# Discrete Joule heating that conserves terminal power

## 1. Model and statement

A steady device with one carrier species is divided into finitely many control volumes (cells). Cell $i$ holds one node, with electrostatic potential $\psi_i$. Two cells that share a face are joined by an edge. The sum $\sum_{\langle ij\rangle}$ counts each edge once, and $\sum_{j\sim i}$ runs over the neighbours of $i$. A node either belongs to one contact $k$ or is *free*.

**Premises.**

- **P1. One current per edge.** $I_{ij}$ is the conventional current from $i$ to $j$, and $I_{ji}=-I_{ij}$.
- **P2. Balance.** There is no charge storage, generation or recombination, and no current crosses the boundary outside the contacts. At every free node, $\sum_{j\sim i}I_{ij}=0$.
- **P3. One potential per node.** The drop along an edge is $u_{ij}=\psi_i-\psi_j$. All nodes of contact $k$ have the same potential $\Psi_k$.
- **P4. Complete sharing.** Each edge has real weights $w_{ij}$ at end $i$ and $w_{ji}$ at end $j$, with $w_{ij}+w_{ji}=1$.

The terminal current $J_k$ is counted positive into the device. It is defined from the same edge currents:

$$J_k=\sum_{i\in k}\sum_{j\sim i}I_{ij}. \tag{1}$$

By P1, edges with both ends in contact $k$ cancel in this sum.

A charge moved from $i$ to $j$ receives from the field the work $u_{ij}$ per unit charge. The field work per unit time on an edge, and the heat source assigned to a cell, are

$$P_{ij}=I_{ij}(\psi_i-\psi_j),\qquad Q_i=\sum_{j\sim i}w_{ij}P_{ij}. \tag{2}$$

Both factors of $P_{ij}$ change sign when the edge is reversed, so $P_{ji}=P_{ij}$.

**Result.** Under P1–P4, on any mesh,

$$\boxed{\;\sum_i Q_i=\sum_{\langle ij\rangle}P_{ij}=\sum_k\Psi_kJ_k\;} \tag{3}$$

The first sum includes the contact cells. $\Psi_k$ is the electrostatic potential at the contact; Section 5 relates it to the applied voltage.

## 2. Route A: summation by parts

The method is to move the difference operator from the potential onto the current.

**A1. Remove the weights.** Edge $\langle ij\rangle$ appears in $Q_i$ and in $Q_j$, and in no other cell. Since $P_{ji}=P_{ij}$,

$$\sum_iQ_i=\sum_{\langle ij\rangle}(w_{ij}+w_{ji})P_{ij}. \tag{4}$$

P4 turns this into the first equality of (3).

**A2. Introduce the incidence matrix.** Give each edge $e$ an arbitrary direction. Set $D_{ie}=+1$ if $e$ leaves node $i$, $D_{ie}=-1$ if it enters $i$, and $D_{ie}=0$ otherwise. Collect the edge currents and drops, taken in these directions, in column vectors $\mathbf I$ and $\mathbf u$. Collect the node potentials in $\boldsymbol\psi$.

Each column of $D$ holds one $+1$ and one $-1$. By P3 and P1 respectively,

$$\mathbf u=D^{\mathsf T}\boldsymbol\psi,\qquad (D\mathbf I)_i=\sum_{j\sim i}I_{ij}\equiv r_i .$$

Here $r_i$ is the net current that node $i$ sends into its edges. The discrete drop and the discrete divergence are transposes of each other.

**A3. Transpose.**

$$\sum_{\langle ij\rangle}P_{ij}=\mathbf u^{\mathsf T}\mathbf I=(D^{\mathsf T}\boldsymbol\psi)^{\mathsf T}\mathbf I=\boldsymbol\psi^{\mathsf T}(D\mathbf I)=\sum_i\psi_ir_i .$$

**A4. Separate contact nodes from free nodes.** On contact $k$ the common potential factors out, and the remaining sum of the $r_i$ is $J_k$ by (1). Hence

$$\sum_{\langle ij\rangle}P_{ij}=\sum_k\Psi_kJ_k+\sum_{i\ \mathrm{free}}\psi_ir_i . \tag{5}$$

P2 has not been used so far. It sets $r_i=0$ at every free node, which proves (3).

**A5. Check the zero of potential.** A constant vector is annihilated by $D^{\mathsf T}$. Step A3 applied to that vector gives

$$\sum_kJ_k+\sum_{i\ \mathrm{free}}r_i=0. \tag{6}$$

Under P2 the terminal currents sum to zero. Adding one constant to all potentials therefore leaves both sides of (3) unchanged.

## 3. Route B: decomposition into paths and loops

The method is to split the current pattern into streams of constant strength and to follow each stream through the device.

**B1. Build a directed graph.** Merge the nodes of each contact into one vertex. Edges inside a contact have zero drop and do no work, so discard them. Discard edges with zero current too. Direct each remaining edge along its current and call it an arc. Arc $e$ then carries $I_e>0$, and its drop $u_e$ is the potential at its tail minus that at its head.

Define the *supply* of a vertex as outflow minus inflow. It is zero at a free vertex and $J_k$ at contact $k$.

**B2. Remove loops.** Suppose the graph contains a directed loop. Let $f$ be the smallest current on it. Record the loop with strength $f$ and subtract $f$ from each of its arcs.

Every vertex on the loop loses $f$ of inflow and $f$ of outflow, so no supply changes. At least one arc drops to zero current and is deleted. The number of arcs is finite, so repetition ends with a graph that has no directed loop.

**B3. Remove paths.** If an arc remains, extend it forwards and backwards along arcs as far as possible. No vertex can recur, because no loop is left. The extension therefore stops at both ends.

The first vertex has outflow and no inflow, so its supply is positive. The last has inflow and no outflow, so its supply is negative. Free vertices have zero supply, so both ends are contacts.

Record this path with strength $f$ equal to its smallest current, and subtract $f$ along it. The supply of the first vertex falls by $f$, that of the last rises by $f$, and the others are unchanged. At least one arc is deleted and no loop is created. Repeat until no arc remains.

**B4. Read off the decomposition.** Call the recorded loops and paths *streams* $\gamma$, with strengths $f_\gamma>0$. Every arc current has been used up, so

$$I_e=\sum_{\gamma\ni e}f_\gamma .$$

Let $F_{kl}$ be the total strength of the paths from contact $k$ to contact $l$. Every supply has been reduced to zero, so

$$J_k=\sum_l(F_{kl}-F_{lk}). \tag{7}$$

**B5. Follow one stream.** On crossing arc $e$, stream $\gamma$ receives the work $f_\gamma u_e$ per unit time. By P4 the two end cells together are credited with all of it. Adding over arcs and streams,

$$\sum_iQ_i=\sum_eI_eu_e=\sum_\gamma f_\gamma U_\gamma,\qquad U_\gamma=\sum_{e\in\gamma}u_e . \tag{8}$$

For a stream through the vertices $v_0,v_1,\dots,v_m$ the drops telescope:

$$U_\gamma=(\psi_{v_0}-\psi_{v_1})+\dots+(\psi_{v_{m-1}}-\psi_{v_m})=\psi_{v_0}-\psi_{v_m}.$$

A loop has $U_\gamma=0$. A path from $k$ to $l$ has $U_\gamma=\Psi_k-\Psi_l$, whichever cells it visits.

**B6. Add the streams.** Exchange the labels $k$ and $l$ in the second term below, then use (7):

$$\sum_iQ_i=\sum_{k,l}F_{kl}(\Psi_k-\Psi_l)=\sum_k\Psi_k\sum_l(F_{kl}-F_{lk})=\sum_k\Psi_kJ_k .$$

This is (3). The choices made in B2 and B3 have dropped out of the total.

## 4. What each route assumes

| Premise | Route A | Route B |
|---|---|---|
| P1 | makes $D\mathbf I$ the net outflow | gives each arc one direction and one strength |
| P2 | enters last, to remove the free-node sum in (5) | enters in B3, to make paths end on contacts |
| P3 | gives $\mathbf u=D^{\mathsf T}\boldsymbol\psi$ and lets $\Psi_k$ factor out | allows the merging and fixes each $U_\gamma$ |
| P4 | removes the weights in (4) | credits each stream's work in full |
| Finite mesh | allows sums to be reordered | makes the removal terminate |

**Route A** is linear algebra and uses no sign of any current. It remains usable when P2 fails, as for an unconverged iterate with residuals $r_i$. Subtract a constant $\psi_*$ times (6) from (5):

$$\sum_iQ_i-\sum_k(\Psi_k-\psi_*)J_k=\sum_{i\ \mathrm{free}}(\psi_i-\psi_*)r_i .$$

Choose $\psi_*$ midway between the extreme free-node potentials, and let $\Delta\psi$ be their difference. The power defect is then at most $\tfrac12\Delta\psi\sum_{\mathrm{free}}|r_i|$ in magnitude.

**Route B** needs real currents, because it orders them and selects a smallest one. It needs balance before the streams can be built; an unbalanced node has to be treated as one more terminal, with current $r_i$, which reproduces (5). It asks less of the drops. Equation (8) holds for any drops that reverse sign with the edge and vanish inside contacts. The result then follows if the streams of one decomposition have the sums $U_\gamma$ found in B5.

**Neither route** uses a current law, Poisson's equation, a cell shape or the sign of a weight. Two consequences follow. The weights may depend on the solution, since they move heat between cells without changing the total. Also, $\psi$ may be replaced by any node function that is constant on each contact.

## 5. Field work and terminal power

Take electrons with Boltzmann statistics in a homogeneous material, at uniform temperature $T$ and constant mobility $\mu$. With elementary charge $q$ and $U_T=k_BT/q$, define the quasi-Fermi potential $\varphi_i$ by

$$n_i=n_0\exp\frac{\psi_i-\varphi_i}{U_T},$$

where the reference density $n_0$ fixes the zero of $\psi$.

An edge has length $h_{ij}$ and face area $A_{ij}>0$. The current density along it is $q\mu(U_T\,n'-n\psi')$, with primes denoting derivatives from $i$ towards $j$. Holding this constant and taking $\psi$ linear gives the Scharfetter–Gummel current

$$I_{ij}=K_{ij}\,[\,n_jB(\delta)-n_iB(-\delta)\,], \tag{9}$$

$$K_{ij}=\frac{q\mu U_TA_{ij}}{h_{ij}},\qquad \delta=\frac{\psi_j-\psi_i}{U_T},\qquad B(\delta)=\frac{\delta}{e^\delta-1},\qquad B(0)=1 .$$

An ideal ohmic contact imposes $\varphi=V_k$, the applied voltage, and $n=N_k$, the local donor density. Thus $\Psi_k=V_k+U_T\ln(N_k/n_0)$, and (3) becomes

$$\sum_iQ_i=\sum_kV_kJ_k+U_T\sum_kJ_k\ln\frac{N_k}{n_0}. \tag{10}$$

The first term on the right is the terminal power. If all contacts have the same $N_k$, the second term vanishes by (6), and the field work equals the terminal power.

For unequal contacts, apply (3) to $\varphi$ in place of $\psi$:

$$\sum_{\langle ij\rangle}I_{ij}(\varphi_i-\varphi_j)=\sum_kV_kJ_k . \tag{11}$$

Using $B(-\delta)=e^\delta B(\delta)$, write (9) as

$$I_{ij}=K_{ij}\,n_jB(\delta)\left[1-e^{-(\varphi_i-\varphi_j)/U_T}\right].$$

Since $B>0$, the current has the sign of $\varphi_i-\varphi_j$, and every edge term on the left of (11) is non-negative. The field work on an edge differs from that term by $U_TI_{ij}\ln(n_i/n_j)$ and can be negative.

**Energy transport.** Equation (3) needs no uniform temperature, so it applies to a steady carrier energy balance

$$\sum_{j\sim i}S_{ij}+X_i=Q_i-C_i .$$

Here $S_{ij}=-S_{ji}$ is the energy flow along an edge, $C_i$ the loss to the lattice, and $X_i$ the outflow into the contact metal, zero at free nodes. Summing over all cells cancels the $S_{ij}$ and leaves $\sum_i(C_i+X_i)=\sum_k\Psi_kJ_k$.

## 6. Resistor with a coarse contact mesh

The model stands for an n-type 4H-SiC resistor. Its assumed parameters are a fully ionised donor density $N$ of 10¹⁶ cm⁻³ and a mobility $\mu$ of 800 cm²/(V s). The results below are the model's.

The body is a rectangle $2h\times h$ of depth $t$, with $h$ = 5 µm and $t$ = 100 µm. Nodes 1, 3, 5 lie at $x=0,h,2h$ on the top side, and nodes 2, 4, 6 lie below them on the bottom side. Contact L is the single corner node 1, at $V$ = 2 V. Contact R consists of nodes 5 and 6, at zero voltage. Take $n_0=N$.

For $n_i=N$, the identity $B(\delta)-B(-\delta)=-\delta$ reduces (9) to $I_{ij}=G_{ij}u_{ij}$, with $G_{ij}=\sigma A_{ij}/h_{ij}$ and $\sigma=q\mu N$. With uniform permittivity, the charge-free discrete Poisson equation has the same coefficients up to a factor, so $n_i=N$ solves the coupled problem.

Cell faces bisect the edges at right angles. Edge 34 then has conductance $g=\sigma t$ = 12.8 mS, and the other six edges have $g/2$. Balance at nodes 2, 3, 4 reads

$$2\psi_2-\psi_4=V,\qquad 4\psi_3-2\psi_4=V,\qquad 4\psi_4-\psi_2-2\psi_3=0 .$$

The solution is $\psi_2=\tfrac7{10}V$, $\psi_3=\tfrac9{20}V$, $\psi_4=\tfrac25V$. Edge 56 has neither drop nor current.

| Edge | Drop (V) | Current (mA) | $P_{ij}$ (mW) |
|---|---|---|---|
| 12 | 0.600 | 3.85 | 2.31 |
| 13 | 1.10 | 7.05 | 7.75 |
| 24 | 0.600 | 3.85 | 2.31 |
| 34 | 0.100 | 1.28 | 0.13 |
| 35 | 0.900 | 5.77 | 5.19 |
| 46 | 0.800 | 5.13 | 4.10 |

The edge works sum to 21.79 mW.

**Route A.** The terminal current is $J_L=I_{12}+I_{13}$ = 10.89 mA, and $VJ_L$ = 21.79 mW.

**Route B.** The paths 1→3→5, 1→3→4→6 and 1→2→4→6 have strengths 5.77, 1.28 and 3.85 mA. Each falls through $V$, and together they receive 21.79 mW.

**Contact cells.** With all weights $\tfrac12$, cells 1, 5 and 6 hold 9.68 mW, or 44.4 % of the total. A sum restricted to free cells misses this share. Now give weight one to the free end of each edge that joins a contact node to a free node. Cells 2, 3 and 4 then receive 3.46, 13.01 and 5.32 mW, which make up the whole power.

**Comparison with an averaged field.** Let a mesh square have rightward drops $a$ (top) and $b$ (bottom), and downward drops $c$ (left) and $d$ (right). P3 gives $a-b=c-d$. Each square contributes conductance $g/2$ to each of its four edges, so its share of the edge work is $\tfrac g2(a^2+b^2+c^2+d^2)$.

Averaging parallel edges gives a central field with components of size $|a+b|/2h$ and $|c+d|/2h$. The heat $\sigma|\mathbf E|^2h^2t$ formed from it falls short by

$$\frac g2(a^2+b^2+c^2+d^2)-\frac g4\left[(a+b)^2+(c+d)^2\right]=\frac g2(a-b)^2 .$$

The two squares then yield 20.1 mW, which is 7.65 % below the terminal power. The square touching contact L accounts for 96.2 % of the deficit.

**Unequal contacts.** Take instead a chain of three nodes L, m, R, with edge length $h$ and face area $ht$. Prescribe the densities $N,N,N_R$ by local neutrality, in place of Poisson's equation, with an assumed $N_R$ of 10¹⁹ cm⁻³. Let $T$ = 300 K, $V_L$ = 0.1 V and $V_R=0$.

With $\xi=(\Psi_L-\psi_m)/U_T$ and $\rho=N_R/N$, balance at m reads

$$\xi=\rho B(\delta)-B(-\delta),\qquad \delta=\xi+\ln\rho-\frac{V_L}{U_T}.$$

The root is $\xi$ = 3.44, so $J_L=gU_T\xi$ = 1.14 mA. The field work is 0.102 mW on edge Lm and −0.191 mW on edge mR, where electrons diffuse against the electric force.

The total, −0.0896 mW, is negative and equals $J_L(V_L-U_T\ln\rho)$, as (10) requires. The quasi-Fermi terms of (11) are 0.102 and 0.0125 mW. Both are positive, and they add to the terminal power $V_LJ_L$ = 0.114 mW.

The total field work changes sign at $V_L=U_T\ln\rho$ = 0.179 V, while the terminal power stays positive and exceeds it by $J_LU_T\ln\rho$, as (10) requires. The figure shows both against $V_L$, together with the work on each edge, for the chain with $N$ = 10¹⁶ cm⁻³, $N_R$ = 10¹⁹ cm⁻³ and $T$ = 300 K. The work on edge mR is negative over the whole range shown, and the positive work on edge Lm outweighs it only above that voltage.

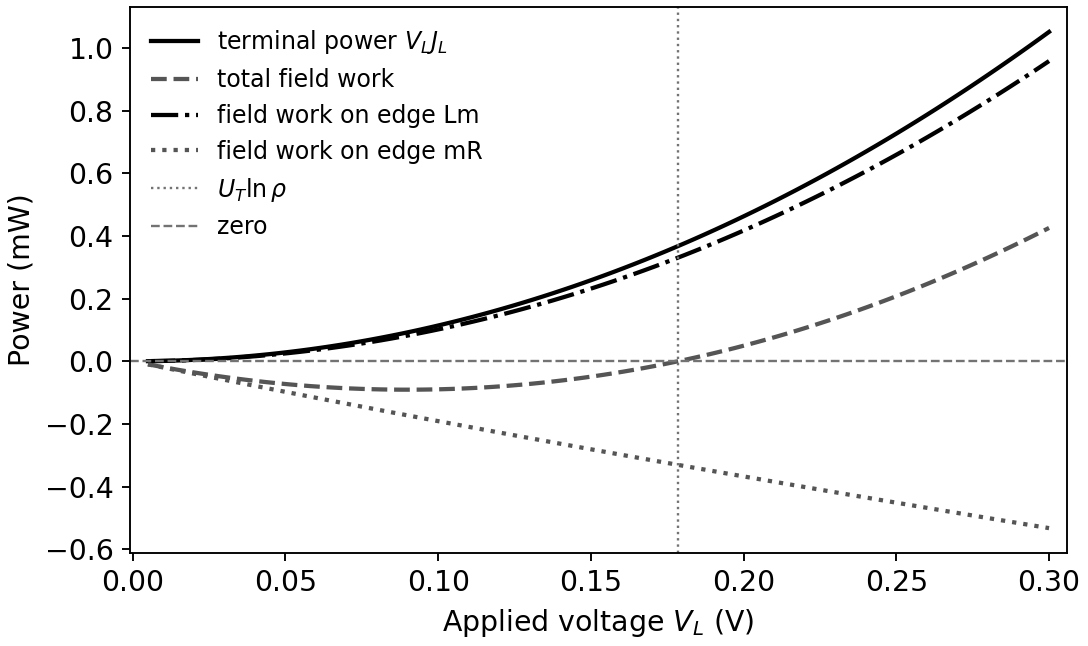

